Softened and hardened frequencies: inferring a pseudo-Jahn-Teller coupling

Model. One Cartesian component Q of the soft t₁ᵤ displacement of SrTiO₃ is modelled as a local oscillator of mass M and bare stiffness K₀ = Mω₀². It mixes an even and an odd electronic state, separated by 2Δ at Q = 0:

H = P²/(2M) + K₀Q²/2 + Δσz + FQσx = (ε/2)(p² + q²) + Δσz + Lqσx.

Here σz and σx are Pauli matrices, ε = ħω₀, q = Q√(K₀/ε), [q, p] = i and L = F√(ε/K₀). Take F > 0, η = F²/(K₀Δ) = L²/(εΔ) < 1, and 2Δ/ε above 1 and non-integer.

Statement. The lower and upper adiabatic sheets have harmonic frequencies

ω₋² = ω₀²(1 − η), ω₊² = ω₀²(1 + η), so ω₋² + ω₊² = 2ω₀². (1)

The lower sheet has the quartic term bQ⁴, with b = F⁴/(8Δ³). To order L², the lower and upper level ladders of H have spacings ε ∓ δ, where

δ = 2L²Δ/(4Δ² − ε²) = (ηε/2)(1 + x), x = ε²/(4Δ² − ε²). (2)

To first order in η, (1) gives ε ∓ ηε/2, so x is the relative non-adiabatic correction to the shift.

Problem. These clamped-nuclei results, made for the exercise, have independent standard errors:

E₋ = ħω₋ = 11.0 ± 0.5 meV
E₊ = ħω₊ = 55 ± 1 meV
2Δ = 3.20 ± 0.05 eV

With an assumed mass M = 20 amu, find the model's parameters and x.

Solution. The sum and difference of the squared frequencies in (1) give

ε² = (E₊² + E₋²)/2, η = (E₊² − E₋²)/(E₊² + E₋²),
F² = MΔ(E₊² − E₋²)/(2ħ²), L² = ηεΔ. (3)

The model's values are

ε = 39.7 ± 0.7 meV
η = 0.923 ± 0.007
L = 242 ± 3 meV
F = 3.33 ± 0.07 eV/Å
b = 3.8 ± 0.3 eV/Å⁴
x = 1.54 × 10⁻⁴ ± 7 × 10⁻⁶

The assumed mass enters through F ∝ √M and b ∝ M².

Proof of (1). Since (Δσz + FQσx)² = Δ² + F²Q², the sheets are

V± = K₀Q²/2 ± √(Δ² + F²Q²).

For |FQ| < Δ the root expands as Δ + F²Q²/(2Δ) − F⁴Q⁴/(8Δ³) + …. The curvatures at Q = 0 are therefore K₀(1 ± η), and the lower sign gives b.

Proof of (2). At L = 0 the levels are ε(n + ½) + sΔ, with s = ±1. The coupling reverses s and connects n to n + 1 and n − 1, with squared matrix elements L²(n + 1)/2 and L²n/2. The second-order shift is

(L²/2)[(n + 1)/(2sΔ − ε) + n/(2sΔ + ε)].

Raising n by one changes it by 2sL²Δ/(4Δ² − ε²) = sδ.

Propagation of errors. Let u± = dE±/E± and g = dΔ/Δ, and abbreviate w = [(1 + η)u₊ − (1 − η)u₋]/η. Differentiating (3), b and x, and using E±² = ε²(1 ± η), gives to first order

d ln ε = [(1 + η)u₊ + (1 − η)u₋]/2,
dη = (1 − η²)(u₊ − u₋),
d ln F = (g + w)/2,
d ln L = d ln F − ½ d ln ε,
d ln b = 2w − g,
d ln x = 2(1 + x)(d ln ε − g).

Collecting the terms in u₊, u₋ and g and adding them in quadrature yields the quoted errors. The factor 1 − η² = 0.15 suppresses the frequency errors in η.

Consequences. At the inferred coupling, ε − δ = 21.4 meV is nearly twice E₋, because δ is of first order in η. The inversion therefore uses (1) unexpanded.

How well do the first-order spacings follow the adiabatic frequencies as the coupling grows? The plot shows ħω₋ and ħω₊ from (1) and ε ∓ δ from (2) against η, with ε = 39.7 meV and 2Δ = 3.20 eV held fixed. They agree at small η, but ħω₋ falls to zero as η → 1 while ε − δ only approaches about ε/2, so at the inferred η = 0.923 the discrepancy is much larger on the lower sheet than on the upper.

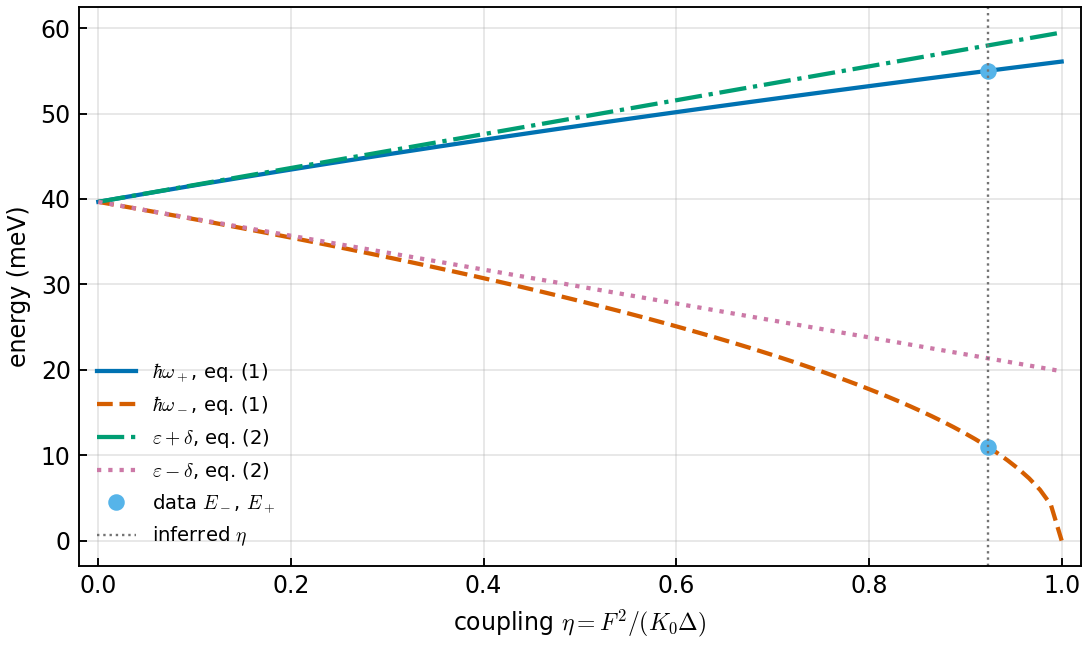

The frequencies (1) contain F and Δ in the combination F²/Δ, so separating them requires a third datum. If δ replaces the gap as that datum, then at fixed ε and η equation (2) gives d ln δ = −2xg. A relative error in δ reaches Δ multiplied by 1/(2x) = 3300.